# Index-one saddles as the linearly stable fixed points of gentlest ascent

**The statement.** Let $V(x)$ be an energy with continuous third derivatives on an open set of $\mathbb R^n$, $n\ge 2$. Write $g=\nabla V$ for its gradient and $H=\nabla\nabla V$ for its Hessian. Vectors are columns, and $v$ is a unit vector. Gentlest ascent is the flow

$$\dot x=-(I-2vv^{T})\,g(x),\qquad \varepsilon\,\dot v=-(I-vv^{T})\,H(x)\,v,\qquad |v|=1,$$

with a constant $\varepsilon>0$ without dimension. The coordinates $x$ are lengths, so the parameter $t$ of the flow has the dimension length²/energy, and rates have the dimension of a curvature.

A fixed point is called linearly stable if all eigenvalues of the linearised flow, taken on $x$ and on the tangent directions of the unit sphere, have negative real parts. The claim is:

> $(x_*,v_*)$ is a linearly stable fixed point if and only if $g(x_*)=0$, $H(x_*)$ has one negative and $n-1$ positive eigenvalues, and $v_*$ is a unit eigenvector of the negative one.

The positive eigenvalues may coincide. What the claim excludes is an eigenvalue zero.

## Comments on the two equations

**"The force is reversed along $v$."** The force is $-g$. Multiply the first equation by $v^T$ and use $v^Tv=1$:

$$v^{T}\dot x=-v^{T}g+2v^{T}g=+v^{T}g .$$

For a vector $p$ with $p^Tv=0$ the same step gives $p^T\dot x=-p^Tg$. So the component along $v$ changes sign, and the components across $v$ remain those of steepest descent.

**"$v$ stays a unit vector."** For a general $v$, the second equation gives

$$\varepsilon\frac{d}{dt}|v|^2=-2v^{T}(I-vv^{T})Hv=-2(1-|v|^2)\,v^{T}Hv .$$

The constant $|v|^2=1$ solves this equation, and its solution is unique. A start on the sphere therefore remains on it.

**"$v$ relaxes to the lowest eigenvector."** Hold $x$ fixed for this comment. Let $Hu_j=\lambda_ju_j$ with orthonormal $u_j$ and $\lambda_1\le\lambda_2\le\dots\le\lambda_n$. Put $w(t)=e^{-Ht/\varepsilon}v(0)$ and $v=w/|w|$. Since $\varepsilon\dot w=-Hw$,

$$\varepsilon\frac{d|w|}{dt}=-\frac{w^{T}Hw}{|w|}=-|w|\,v^{T}Hv,
\qquad
\varepsilon\dot v=\frac{\varepsilon\dot w}{|w|}-\frac{w}{|w|^2}\,\varepsilon\frac{d|w|}{dt}=-Hv+(v^{T}Hv)\,v .$$

This is the second equation, so $v=w/|w|$ is its solution. The components satisfy

$$\frac{u_j^{T}v(t)}{u_1^{T}v(t)}=\frac{u_j^{T}v(0)}{u_1^{T}v(0)}\;e^{-(\lambda_j-\lambda_1)t/\varepsilon}.$$

If $\lambda_1<\lambda_2$ and $u_1^Tv(0)\neq0$, every ratio with $j\ge2$ tends to zero, and $v$ tends to $u_1$ or $-u_1$.

The curvature $\rho=v^THv$ seen along $v$ does not rise on the way:

$$\varepsilon\dot\rho=2(Hv)^{T}\varepsilon\dot v=-2\left(|Hv|^2-\rho^2\right)=-2\,|Hv-\rho v|^2\le 0 .$$

The proof of the claim does not assume that this relaxation is complete while $x$ moves. It treats $x$ and $v$ together.

## Comments on the fixed points

**"At a fixed point the gradient vanishes."** A modified force could in principle vanish where the true force does not. Here it cannot. With $R=I-2vv^T$ and $v^Tv=1$,

$$R^2=I-4vv^{T}+4v(v^{T}v)v^{T}=I .$$

So $R$ is invertible, and $Rg=0$ implies $g=0$. The second equation is at rest when $Hv=(v^THv)v$, that is, when $v$ is an eigenvector. Hence the fixed points are the pairs

$$(x_*,\,u),\qquad g(x_*)=0,\qquad Hu=\lambda u,\qquad |u|=1 .$$

Minima, maxima and saddles of every index are still among them. Stability has to make the selection.

**"Both signs of $v$."** The first equation is even in $v$ and the second is odd. If $(x(t),v(t))$ is a solution, so is $(x(t),-v(t))$. Each selected saddle therefore appears as two fixed points with the same rates.

## Comments on the linearisation

**"The position does not feel an error of the direction."** Put $x=x_*+\xi$ and $v=u+\eta$. To first order the condition $|v|=1$ reads $u^T\eta=0$. The gradient is $g=H\xi$ to first order, with $H$ taken at $x_*$. A change of $v$ in $R$ multiplies $g$, which is itself of first order, so it contributes at second order. Hence

$$\dot\xi=-(I-2uu^{T})H\xi .$$

**"The third derivatives drop out."** Write the second equation as $\varepsilon\dot v=-Hv+(v^THv)v$. Its part linear in $\eta$ is

$$-H\eta+\lambda\eta+2(u^{T}H\eta)u=-(H-\lambda I)\eta+2\lambda(u^{T}\eta)u=-(H-\lambda I)\eta .$$

The first equality uses $u^TH=\lambda u^T$, the second $u^T\eta=0$. The change of $H$ with position adds a term $C\xi$, where $C$ contains third derivatives of $V$. Together,

$$\frac{d}{dt}\begin{pmatrix}\xi\\ \eta\end{pmatrix}=
\begin{pmatrix}-(I-2uu^{T})H&0\\ C/\varepsilon&-(H-\lambda I)/\varepsilon\end{pmatrix}
\begin{pmatrix}\xi\\ \eta\end{pmatrix}.$$

The matrix is block triangular. Its eigenvalues are those of the two diagonal blocks, whatever $C$ is.

**"The rates can be read off."** Let $u=u_k$. The vectors $u_j$ diagonalise both blocks:

- displacement along $u_k$: rate $+\lambda_k$;
- displacement along $u_j$, $j\ne k$: rate $-\lambda_j$;
- rotation of $v$ towards $u_j$, $j\ne k$: rate $-(\lambda_j-\lambda_k)/\varepsilon$.

These are $2n-1$ real numbers, as many as the dimensions of $x$ and the sphere together.

**"Exactly the index-one saddles."** Suppose all rates are negative. The first gives $\lambda_k<0$, and the second group gives $\lambda_j>0$ for every $j\ne k$. So $H$ has one negative and $n-1$ positive eigenvalues, and $u$ belongs to the negative one. Conversely, let $H$ and $u$ have these properties. The first two groups of rates are then negative, and so is the third, because $\lambda_j>0>\lambda_k$. This proves the claim.

**"What, then, does the direction equation contribute?"** Its rates add no further condition on the saddle, but their sign matters. If $v$ were driven towards the highest eigenvector, the third group would be $+(\lambda_j-\lambda_k)/\varepsilon$. This is positive at every pair that passes the first two groups, and no linearly stable fixed point would remain.

**"Attractors."** The premise on $V$ makes the right-hand sides continuously differentiable. Lyapunov's linearisation theorem then applies: a linearly stable fixed point attracts all starts in some neighbourhood, and a fixed point with a positive rate is unstable.

Let $H$ have no eigenvalue zero, and consider the pairs that fail the claim:

- At a minimum, the rate $\lambda_k$ is positive.
- At a point with two or more negative eigenvalues, one of them has $j\ne k$, and $-\lambda_j$ is positive.
- At an index-one saddle with $v$ along another eigenvector, $\lambda_k$ is positive.

All of these are unstable. If $H$ has an eigenvalue zero, one of the rates $\lambda_k$, $-\lambda_j$ is zero. Linear stability then fails, and the linearisation alone may leave the nonlinear question open.

## Comments on use with atoms

**"A periodic crystal has zero eigenvalues."** Let $e$ be a unit vector that shifts all atoms of a periodic cell together. Then $V(x+\alpha e)=V(x)$ for every $\alpha$. Differentiation by $\alpha$ gives $e^Tg=0$, and a further differentiation by $x$ gives $He=0$. The claim must therefore be applied after the three uniform shifts have been removed. The flow respects this removal, since

$$\varepsilon\frac{d}{dt}(e^{T}v)=(v^{T}Hv)(e^{T}v),\qquad e^{T}\dot x=2(v^{T}g)(e^{T}v).$$

If $e^Tv=0$ at the start, it remains zero, and $e^Tx$ is constant. For $N$ atoms one works with $n=3N-3$ coordinates.

**"The length of $v$ must be held."** Suppose the equation $\varepsilon\dot v=-Hv+(v^THv)v$ is used without the condition $|v|=1$. Then $v=0$ is at rest too, and the first equation becomes $\dot x=-g$. At a minimum with all $\lambda_j>0$, the rates for $v=0$ are $-\lambda_j$ and $-\lambda_j/\varepsilon$, all negative, so such minima become attractors. On the unit sphere, a change of length $\eta=\alpha u$ has the rate $2\lambda/\varepsilon$, which is positive at such a minimum: the length leaves the value one. Keeping $|v|=1$ removes these false attractors.

**"Explicit steps."** Take a step $h>0$ of the Euler method for both equations and normalise $v$ after it. The increment of $v$ is perpendicular to $v$, so normalisation cannot cancel it, and the iteration has the same fixed points as the flow. Near a fixed point the increment is of first order, and normalisation changes the length by a second-order amount. A rate $\Lambda$ of the flow thus becomes a factor $1+h\Lambda$ per step. As $\Lambda$ is real,

$$|1+h\Lambda|<1\quad\Longleftrightarrow\quad-\frac2h<\Lambda<0 .$$

Index-one saddles remain the linearly stable points, provided that $h<2/\max|\Lambda|$.

## Numerical illustration: a concerted exchange in silicon

**The model.** Two neighbouring silicon atoms exchange places by turning about their common centre. Two coordinates of their separation vector are kept and treated as Cartesian: the path $s$ along the turn and the change $q$ of the separation. The model energy is

$$V(s,q)=E_b\,w^2+\tfrac12k\,(q-b\,w)^2,\qquad w=1-\frac{s^2}{a^2}.$$

The assumed parameters are a barrier $E_b=$ 4.5 eV, a half path $a=$ 3.5 Å, a stretch $b=$ 0.3 Å at the top and $\varepsilon=$ 0.5. The stiffness $k$ is assumed to be that of a pair with atomic mass $m=$ 28.09 amu, hence reduced mass $m/2$, vibrating at the TO wavenumber of silicon, $\tilde\nu=$ 517 cm⁻¹ at 300 K (compiled value, Ioffe Institute):

$$k=\frac m2\,(2\pi c\tilde\nu)^2 ,$$

which is 13.8 eV/Å². The results below are those of the model.

**Its critical points.** From $\partial V/\partial q=k(q-bw)=0$ follows $q=bw$. Then $\partial V/\partial s=-4E_b\,s\,w/a^2$, which vanishes at $s=0$ and at $s=\pm a$.

At $s=0$, $q=b$, the Hessian is diagonal with the eigenvalues

$$\lambda_1=-\frac{4E_b}{a^2},\qquad \lambda_2=k .$$

This is the exchange saddle, with $u_1$ along $s$. At $s=a$, $q=0$,

$$H=\begin{pmatrix}\dfrac{4(2E_b+kb^2)}{a^2}&\dfrac{2kb}{a}\\ \dfrac{2kb}{a}&k\end{pmatrix},\qquad \det H=\frac{8E_bk}{a^2}>0 .$$

Trace and determinant are positive, so this is a minimum. The point $s=-a$ is its mirror image and has the same eigenvalues.

**The linearised flow at the saddle.** Write $v=(\cos\varphi,\sin\varphi)$. The direction equation becomes $\varepsilon\dot\varphi=-p^THv$ with $p=(-\sin\varphi,\cos\varphi)$. At $\varphi=0$ the matrix for $(\delta s,\delta q,\delta\varphi)$ is

$$\begin{pmatrix}-4E_b/a^2&0&0\\0&-k&0\\-2kb/(a^2\varepsilon)&0&-(k+4E_b/a^2)/\varepsilon\end{pmatrix}.$$

The entry with $b$ comes from a third derivative of $V$ and leaves the eigenvalues unchanged.

**The rates**, in eV/Å²:

| Point and direction $v$ | Displacement along $v$ | Displacement across $v$ | Rotation of $v$ |
|---|---|---|---|
| saddle, $u_1$ | −1.47 | −13.8 | −30.5 |
| saddle, $u_2$ | 13.8 | 1.47 | 30.5 |
| minimum, $u_1$ | 2.83 | −14.3 | −23.0 |
| minimum, $u_2$ | 14.3 | −2.83 | 23.0 |

The first row alone has three negative entries. In the third row the direction is stable, and the position leaves the minimum along its softest mode.

**The cost of arrival.** At the saddle the rotation of $v$ has the largest rate in magnitude, so the Euler step must stay below $2\varepsilon/(k-\lambda_1)=$ 0.0655 Å²/eV. Take half of this bound. A small displacement $\delta s$ is then multiplied in each linearised step by

$$r=1+\frac{\varepsilon\lambda_1}{k-\lambda_1},$$

which is 0.9519. To reduce $\delta s$ by a factor of at least 1000, the number of steps must reach $\ln(1000)/(-\ln r)$. The model therefore needs **141 steps** for this final approach to the exchange saddle.

The number of steps falls as $\varepsilon$ grows, but only up to $\varepsilon=1-\lambda_1/k=$ 1.11, beyond which it stays constant. The curve shows this number before rounding up, for a reduction of $\delta s$ by a factor of 1000 with $h=1/\max|\Lambda|$, half the Euler bound, at fixed $E_b=$ 4.5 eV, $a=$ 3.5 Å and $k=$ 13.8 eV/Å². To the left of the marked value the rotation of $v$ limits the step; to the right the stiff displacement along $q$ does, so a slower direction equation saves no further steps.

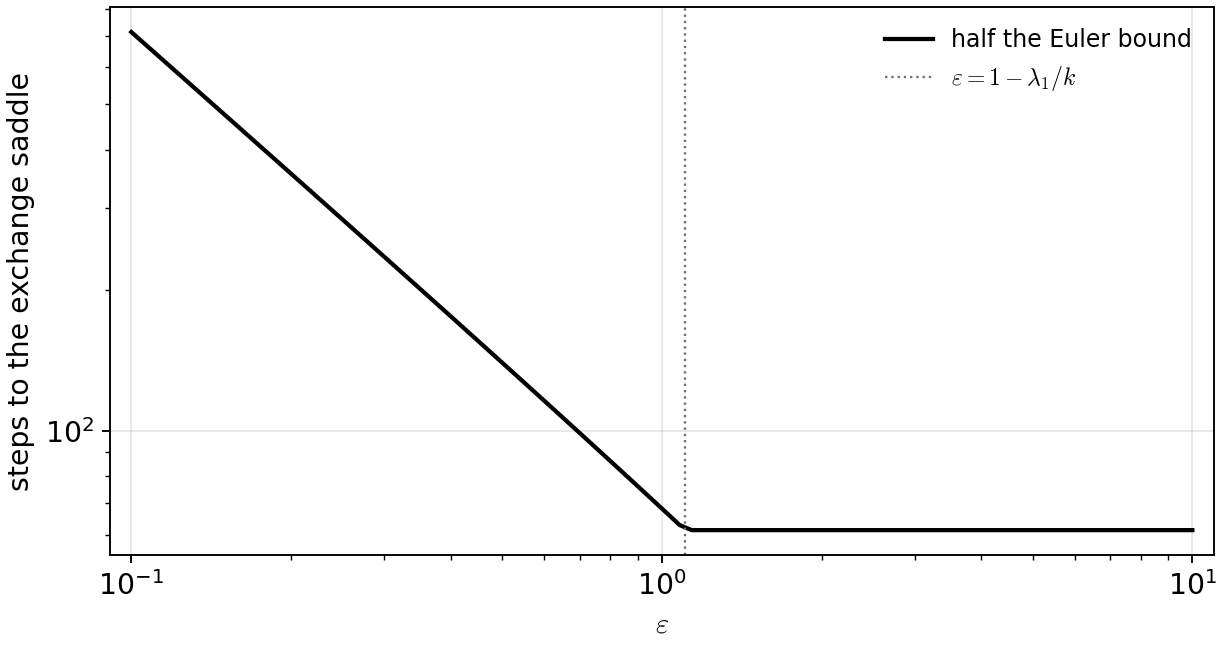

